\noindent Dear colleague,

\medskip
\noindent The noise of your overlay gauge caps the $R^2$ that a virtual-metrology model can reach against gauge readings, and it adds a fixed amount to the model's mean squared error. The two effects have the same origin, and both can be computed from the gauge variance and the variance of the readings.

\section*{Statement}

Let $y$ be the true overlay error, along one axis and at one target, of a wafer drawn at random from a fixed population of layers exposed by 193~nm immersion lithography. The gauge reports
\begin{equation}
m = y + e ,
\label{eq:gauge}
\end{equation}
where $e$ is the gauge error. The vector $x$ collects the scanner and process signals of the same wafer, and $f(x)$ is the predicted overlay.

The wafer is fresh: its reading $m$ has entered neither the training of $f$ nor the vector $x$. I treat $f$ as a fixed function, and $E$ denotes the expectation over fresh wafers. The quantities $y$, $e$ and $f(x)$ have finite second moments. The error $e$ has mean zero and variance $\sigma_m^2$, and it is independent of the pair $(y,x)$. The total variance $\sigma_y^2=\mathrm{Var}(m)>0$ is that of the readings, gauge noise included.

Two differences have to be kept apart, the observed residual $r$ and the true prediction error $d$:
\begin{equation}
r = m - f(x), \qquad d = y - f(x), \qquad r = d + e .
\label{eq:resid}
\end{equation}
The population $R^2$ against measured values is defined as
\begin{equation}
R^2 = 1 - \frac{E(r^2)}{\sigma_y^2} .
\label{eq:r2}
\end{equation}
The claims are
\begin{equation}
R^2 \le 1 - \frac{\sigma_m^2}{\sigma_y^2}
\label{eq:ceiling}
\end{equation}
and
\begin{equation}
E(d^2) = E(r^2) - \sigma_m^2 .
\label{eq:subtract}
\end{equation}

\section*{First route: second moments}

Square $r=d+e$ and take the expectation:
\begin{equation}
E(r^2) = E(d^2) + 2E(de) + E(e^2) .
\label{eq:expand}
\end{equation}
The true error $d$ is a function of $y$ and $x$, so it is independent of $e$, and $E(de)=E(d)\,E(e)=0$. Because $e$ has mean zero, $E(e^2)=\sigma_m^2$. Equation \eqref{eq:expand} therefore becomes $E(r^2)=E(d^2)+\sigma_m^2$, which is \eqref{eq:subtract}.

Inserting this into \eqref{eq:r2} gives
\begin{equation}
R^2 = 1 - \frac{\sigma_m^2}{\sigma_y^2} - \frac{E(d^2)}{\sigma_y^2} .
\label{eq:split}
\end{equation}
The last term subtracts a non-negative quantity, and \eqref{eq:ceiling} follows. Equality holds exactly when $E(d^2)=0$, that is, when $f(x)=y$ with probability one. The ceiling can thus be reached if the signals $x$ determine the true overlay.

The same ceiling covers the squared correlation coefficient between $m$ and $f(x)$, provided $f(x)$ has non-zero variance. The least-squares line $a+bf(x)$ leaves a mean squared residual $\sigma_y^2(1-\rho_{mf}^2)$, where $\rho_{mf}$ is the correlation coefficient. By definition \eqref{eq:r2}, the recalibrated predictor $a+bf(x)$ has $R^2=\rho_{mf}^2$. It is again a fixed function of $x$, so \eqref{eq:ceiling} applies to it.

\section*{Second route: characteristic functions}

For a random variable $z$ write $\varphi_z(t)=E(\mathrm{e}^{\mathrm{i}tz})$ with real $t$. Since $r$ is the sum of the independent variables $d$ and $e$,
\begin{equation}
\varphi_r(t) = \varphi_d(t)\,\varphi_e(t) .
\label{eq:product}
\end{equation}

\emph{The ceiling.} A characteristic function satisfies $|\varphi_d(t)|\le 1$, so \eqref{eq:product} gives
\begin{equation}
|\varphi_r(t)|^2 \le |\varphi_e(t)|^2 .
\label{eq:modulus}
\end{equation}
A variable $z$ with finite second moment has the expansion $\varphi_z(t)=1+\mathrm{i}tE(z)-\tfrac12t^2E(z^2)+o(t^2)$. Adding the squares of its real and imaginary parts yields
\begin{equation}
|\varphi_z(t)|^2 = 1 - t^2\left[E(z^2)-E(z)^2\right] + o(t^2)
= 1 - t^2\,\mathrm{Var}(z) + o(t^2) .
\label{eq:modexp}
\end{equation}
Use this on both sides of \eqref{eq:modulus}, subtract 1, divide by $-t^2$, which reverses the inequality, and let $t\to0$. The result is
\begin{equation}
\mathrm{Var}(r) \ge \sigma_m^2 .
\label{eq:varbound}
\end{equation}
Since $E(r^2)=\mathrm{Var}(r)+E(r)^2\ge\sigma_m^2$, definition \eqref{eq:r2} gives \eqref{eq:ceiling}.

\emph{The subtraction.} Differentiate \eqref{eq:product} twice and set $t=0$:
\begin{equation}
\varphi_r''(0) = \varphi_d''(0)\,\varphi_e(0) + 2\varphi_d'(0)\,\varphi_e'(0) + \varphi_d(0)\,\varphi_e''(0) .
\label{eq:leibniz}
\end{equation}
Here $\varphi_z(0)=1$, $\varphi_z'(0)=\mathrm{i}E(z)$ and $\varphi_z''(0)=-E(z^2)$. The middle term vanishes because $E(e)=0$. What remains is $-E(r^2)=-E(d^2)-\sigma_m^2$, which is \eqref{eq:subtract}.

\section*{What each route assumes}

\emph{First route.} It uses finite second moments, $E(e)=0$ and $E(de)=0$. Full independence is one way to secure the last condition. Another is a gauge whose noise depends on the overlay itself, $e=s(y)\,z$, where $z$ has mean zero and unit variance and is independent of $(y,x)$, and $s(y)$ has a finite second moment. Then $E(de)=E[d\,s(y)]\,E(z)=0$, and both claims hold with $\sigma_m^2=E[s(y)^2]$. The product \eqref{eq:product} does not follow from these weaker premises.

\emph{Second route.} It uses finite second moments and the independence of $e$ and $d$. The ceiling needs no zero mean, because \eqref{eq:varbound} involves variances. The subtraction does need it. If the gauge has a constant offset $\beta=E(e)$, equation \eqref{eq:leibniz} gives
\begin{equation}
E(r^2) - E(d^2) = \sigma_m^2 + \beta^2 + 2\beta E(d) ,
\label{eq:offset}
\end{equation}
so subtracting $\sigma_m^2$ no longer returns the true error unless the last two terms cancel.

\emph{Both routes} rely on fresh wafers. Suppose a flexible model reproduces every training reading, $f=m$. On those wafers $r=0$ and $d=-e$, so the true mean squared error is $\sigma_m^2$, while the subtraction would return $-\sigma_m^2$.

Both routes also require the variance of the whole of $e$. Suppose $e=e_1+e_2$ with independent parts of mean zero, where $e_1$ stays fixed during repeated readings of one wafer and $e_2$ is drawn anew each time. The scatter of the repeats estimates $\mathrm{Var}(e_2)$. Subtracting that alone leaves $E(d^2)+\mathrm{Var}(e_1)$, and the model is charged with an error that belongs to the gauge.

\section*{Numbers for a model layer}

Take a model layer with an assumed gauge standard deviation $\sigma_m$ of 0.5~nm. Let the readings have an assumed standard deviation $\sigma_y$ of 1.6~nm, and let the root-mean-square residual on 200 fresh wafers be an assumed 0.9~nm. I insert these values for the population quantities.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Ceiling $1-\sigma_m^2/\sigma_y^2$ & 0.902 \\
$R^2$ against readings & 0.684 \\
Observed mean squared error & 0.810~nm$^2$ \\
True mean squared error & 0.560~nm$^2$ \\
True root-mean-square error & 0.748~nm \\
\hline
\end{tabular}
\end{center}

The score against true overlay follows as well. Independence of $y$ and $e$ gives $\mathrm{Var}(y)=\sigma_y^2-\sigma_m^2=C\sigma_y^2$, where $C=1-\sigma_m^2/\sigma_y^2$ is the ceiling, here positive. From \eqref{eq:r2} and \eqref{eq:subtract}, $E(d^2)=\sigma_y^2(C-R^2)$. Hence
\begin{equation}
R^2_{\mathrm{true}} = 1-\frac{E(d^2)}{\mathrm{Var}(y)} = \frac{R^2}{C} ,
\label{eq:true}
\end{equation}
which is 0.758 for the model layer.

$R^2$ is plotted against the gauge standard deviation $\sigma_m$, with $\sigma_y$ held at 1.6~nm and the root-mean-square residual at 0.9~nm. As $\sigma_m$ grows, the ceiling falls and the score against true overlay rises, while the score against readings stays the same. The ceiling comes down to the score against readings where $\sigma_m$ equals the root-mean-square residual, and there $R^2_{\mathrm{true}}$ reaches 1.

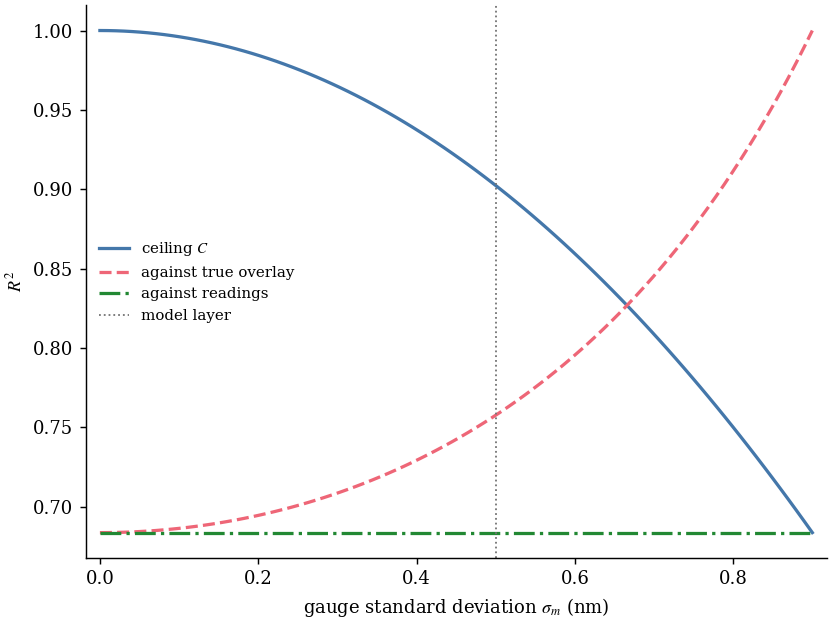

A finite test set gives an estimate of $E(r^2)$. If the $n$ residuals are independent and normal with mean zero and common variance $\theta$, then $\mathrm{Var}(r^2)=2\theta^2$, and the mean of the $n$ squares has standard error $\theta\sqrt{2/n}$. With $\sigma_m^2$ known, the subtraction leaves this standard error unchanged. Inserting the observed mean square for $\theta$ gives 0.0810~nm$^2$, which is the uncertainty to quote beside the true mean squared error in the table.

\medskip
\noindent Yours sincerely,

\noindent Your colleague in theory